State transfer between two cavity nodes: rate matching and the ac Stark chirp

Goal
An excitation stored in atom 1 is emitted as one photon, travels through a fibre, and is absorbed by atom 2. The aim is a transfer efficiency η = 1, where η is the final population of the storage level of atom 2 when atom 1 starts in its storage level.

Setting and conventions
The nodes are two Rb atoms in one-sided cavities, linked by 60 m of fibre. Each atom is modelled by three levels: |0⟩, the storage level |1⟩ and an excited level |e⟩. A laser with Rabi frequency Ω(t) ≥ 0 and phase φ(t) couples |1⟩ to |e⟩. The cavity mode a couples |0⟩ to |e⟩ with strength g.

- The laser lies below the |1⟩–|e⟩ transition by Δ > 0.
- κ is the energy decay rate of the cavity through its output mirror.
- All rates are angular. A laser phase φ means a field ∝ exp(−iω_L t − iφ), so dφ/dt > 0 raises its frequency.
- The model has no spontaneous emission, no fibre loss or dispersion, and no light returning from node 2 to node 1.
- Both nodes have the same g, κ and Δ.
- Node 2 uses the retarded time t = t_lab − τ. With an assumed group index n = 1.5, τ = nL/c = 300 ns, where L is the fibre length.

The assumed model parameters are g/2π = 20 MHz, κ/2π = 10 MHz, Δ/2π = 400 MHz and a pulse rate k/2π = 20 kHz. All efficiencies below belong to this model.

The photon envelope f(t) is normalised, ∫|f|² dt = 1 over all times. Its accumulated weight is F(t) = ∫|f|² dt′ from −∞ to t, so F rises from 0 to 1.

WRONG ATTEMPT: do not use this result

The laser phases are held fixed, φ₁ = φ₂ = 0. The laser intensities are shaped to give emission rates G₁(t) and G₂(t). Let c₁ and c₂ be the amplitudes of the two storage levels.

(W1) Node 1 emits the flux G₁|c₁|² = |f|². It empties completely, so |c₁|² = 1 − F and
G₁ = |f|²/(1 − F).

(W2) Node 2 is to collect this flux, so |c₂|² = F. Choose
G₂ = |f|²/F.

(W3) Then √G₁ |c₁| = |f| = √G₂ |c₂|. The light passing node 2 and the light re-emitted by it are equally strong, so they cancel and the output is zero.

(W4) Nothing is lost, hence η = 1 with fixed laser phases, whatever the detuning Δ.

Wrong answer: η = 1.

The symptom

The same laser that sets G also shifts |1⟩. The shift is downward by S = Ω²/(4Δ), and the derivation below gives S = sG with s = κΔ/(4g²). Take the pulse

f(t) = (√k/2) sech(kt/2),

for which W1 and W2 give

G₁(t) = (k/2)[1 + tanh(kt/2)],
G₂(t) = (k/2)[1 − tanh(kt/2)] = G₁(−t).

With fixed laser phases, the photon leaves node 1 at a frequency S₁ = sG₁ below the cavity resonance. Node 2 is resonant at S₂ = sG₂ below it. At early times S₁ → 0 while S₂ → sk, and the linewidth of node 2 is then G₂ → k. The front of the photon therefore misses the resonance of node 2 by s linewidths. For the assumed parameters s = 2.50. At late times the mismatch has the opposite sign. An answer that does not contain s cannot describe this situation.

The faulty line

The fault is in W3. Two fields cancel when their complex amplitudes are equal and opposite, and equal moduli do not ensure that. W1 and W2 match the intensity envelope and leave the phase unmatched. The population |c₂|² = F assumed in W2 is then not what the amplitude equations produce.

Mended derivation

Step 1: one node.
In the frame rotating at the laser and cavity frequencies, the cavity is tuned to cancel the constant shift g²/Δ that an atom in |0⟩ gives it:

H/ħ = Δ|e⟩⟨e| + (g²/Δ)a†a + (Ω/2)(e^(−iφ)|e⟩⟨1| + h.c.) + g(a|e⟩⟨0| + h.c.)

Write the amplitude of |1⟩ without a photon as e^(iφ)c, that of |e⟩ as u, and that of |0⟩ with one cavity photon as p. Then

dc/dt = −i(dφ/dt)c − i(Ω/2)u
du/dt = −iΔu − i(Ω/2)c − igp
dp/dt = −i(g²/Δ)p − igu − (κ/2)p − √κ b_in

and the outgoing field is b_out = b_in + √κ p.

For Δ much larger than Ω, g and κ, set du/dt = 0, which gives u = −(Ωc/2 + gp)/Δ. With J = gΩ/(2Δ),

dc/dt = i(S − dφ/dt)c + iJp
dp/dt = iJc − (κ/2)p − √κ b_in.

For κ/2 much larger than J, S and k, set dp/dt = 0 as well. With G = 4J²/κ = g²Ω²/(κΔ²) and D = S − dφ/dt,

dc/dt = (iD − G/2)c − i√G b_in
b_out = −b_in + i√G c.

Dividing S by G gives s = κΔ/(4g²), as used above. At the largest rate, G = k, the model has Ω/2π = 8.94 MHz. The ratios Ω/Δ, g/Δ, κ/Δ, 2J/κ, 2S/κ and 2k/κ are then all below 1/10.

Step 2: two nodes.
Node 1 receives vacuum. Its output i√G₁ c₁ drives node 2, and the constant propagation phase is absorbed into the definition of c₂:

dc₁/dt = (iD₁ − G₁/2)c₁
dc₂/dt = (iD₂ − G₂/2)c₂ + √(G₁G₂) c₁
b_out,2 = −i(√G₁ c₁ − √G₂ c₂).

These equations give

d(|c₁|² + |c₂|²)/dt = −|√G₁ c₁ − √G₂ c₂|².

Complete transfer therefore requires √G₁ c₁ = √G₂ c₂ throughout the pulse, in modulus and in phase.

Step 3: the two conditions.
Let θ be the common phase of c₁ and c₂. The first equation gives dθ/dt = D₁. In the second, the drive is in phase with c₂ and does not turn it, so dθ/dt = D₂. Hence

phase condition: S₁ − dφ₁/dt = S₂ − dφ₂/dt.

With it satisfied, the moduli obey d|c₁|²/dt = −|f|² and d|c₂|²/dt = +|f|², so

rate conditions: G₁ = |f|²/(1 − F), G₂ = |f|²/F.

The rates of the wrong attempt were right. The phase condition was missing.

Step 4: laser settings for the sech pulse.
The Rabi frequencies are Ω_j = (Δ/g)√(κG_j). The simplest choice of phases cancels each shift at its own node, dφ_j/dt = sG_j:

φ₁(t) = s ln(1 + e^(kt))
φ₂(t) = −s ln(1 + e^(−kt)).

Then D₁ = D₂ = 0 and c₂ → 1. Also φ₁ → 0 at the start and φ₂ → 0 at the end, so a superposition α|0⟩ + β|1⟩ arrives with no phase from the chirps. The peak frequency correction is sk/2π = 50 kHz.

Chirping one laser also satisfies the phase condition. With φ₁ = 0, use dφ₂/dt = −sk tanh(kt/2). The superposition then acquires a phase that follows from the known waveforms.

Step 5: finite duration.
Let the lasers run from −T to T in retarded time, with c₁ = 1 and c₂ = 0 at the start. Integrating the equations of step 2 with D₁ = D₂ = 0 gives

c₂(T) = [F(T) − F(−T)]/√(F(T)[1 − F(−T)]) = 1 − e^(−kT),

so η = (1 − e^(−kT))². For kT = 10, T is 79.6 µs and the loss 1 − η is 9.08 × 10⁻⁵.

Size of the error

What do the lasers of the wrong attempt really achieve? With φ₁ = φ₂ = 0, D_j = sG_j. The integrals of the rates are logarithms of F:

∫G₁ dt′ from −∞ to t = −ln(1 − F(t))
∫G₂ dt″ from t to ∞ = −ln F(t).

The first gives c₁ = (1 − F)^(1/2 − is). The second gives the factor F^(1/2 − is) by which an amplitude entering node 2 at time t has changed at the end. Since √(G₁G₂) dt = dF/√(F(1 − F)),

c₂(∞) = ∫₀¹ [F(1 − F)]^(−is) dF = Γ(1 − is)²/Γ(2 − 2is).

With |Γ(1 + is)|² = πs/sinh(πs), the efficiency is

η = πs coth(πs)/(1 + 4s²).

The pulse shape has dropped out: for these rates, changing f or slowing the pulse leaves the error as it is. For small s, η ≈ 1 − (4 − π²/3)s².

For the two-atom model with s = 2.50, the three cases are:

Shaped rates, fixed laser phases, as claimed in W4: η = 1 (wrong)
Shaped rates, fixed laser phases, from the amplitude equations: η = 0.302
Shaped rates, phase condition satisfied: η = 1 in the limit T → ∞

The wrong attempt overstates the efficiency by a factor of 3.31. The missing probability, 0.698, leaves node 2 as light.

Comparison with unshaped lasers
Let both rates be constant and equal, G₁ = G₂ = G, switched on at t = 0. The Stark shifts are then equal too, so the phase condition holds with fixed laser phases. The equations give |c₂| = Gt e^(−Gt/2), which peaks at t = 2/G. Switching both lasers off at that time gives

η = 4/e² = 0.541.

For s = 2.50, the rates G₁ and G₂ of the wrong attempt with fixed laser phases give a lower efficiency than these constant lasers switched off at t = 2/G.

The plot below shows η against s for the shaped rates with fixed laser phases, with the constant lasers and the phase-matched transfer (T → ∞) as horizontal lines. The efficiency with fixed phases falls steadily as s grows and drops below that of the constant lasers at s = 1.25. The vertical line marks the assumed parameters, s = 2.50.

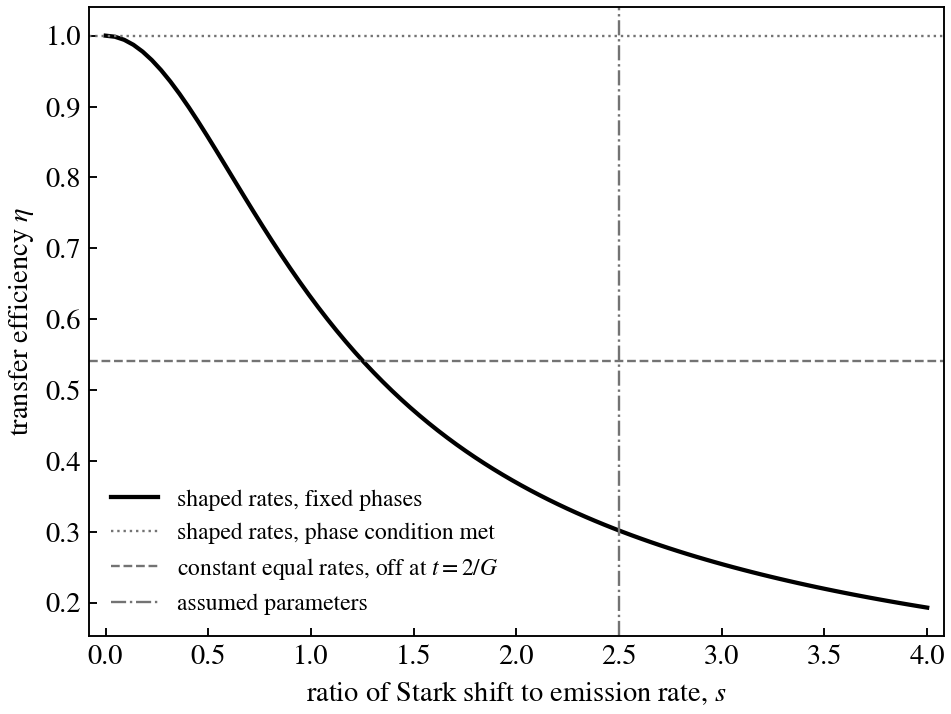

Can a smaller detuning replace the chirp?
Since s is proportional to Δ, reducing Δ reduces the error. The formula gives η = 99 % at s = 0.119. With g and κ unchanged, that means Δ/2π = 19.1 MHz, which is below g/2π and violates the premise Δ ≫ g. For these values of g and κ, a smaller detuning cannot bring η to 99 % within the premise Δ ≫ g.

Check before running a transfer
1. Compute s = κΔ/(4g²) from the node parameters.
2. Set both intensities from G₁ and G₂.
3. Verify S₁ − dφ₁/dt = S₂ − dφ₂/dt over the whole pulse.
4. Start the waveforms of node 2 later than those of node 1 by τ.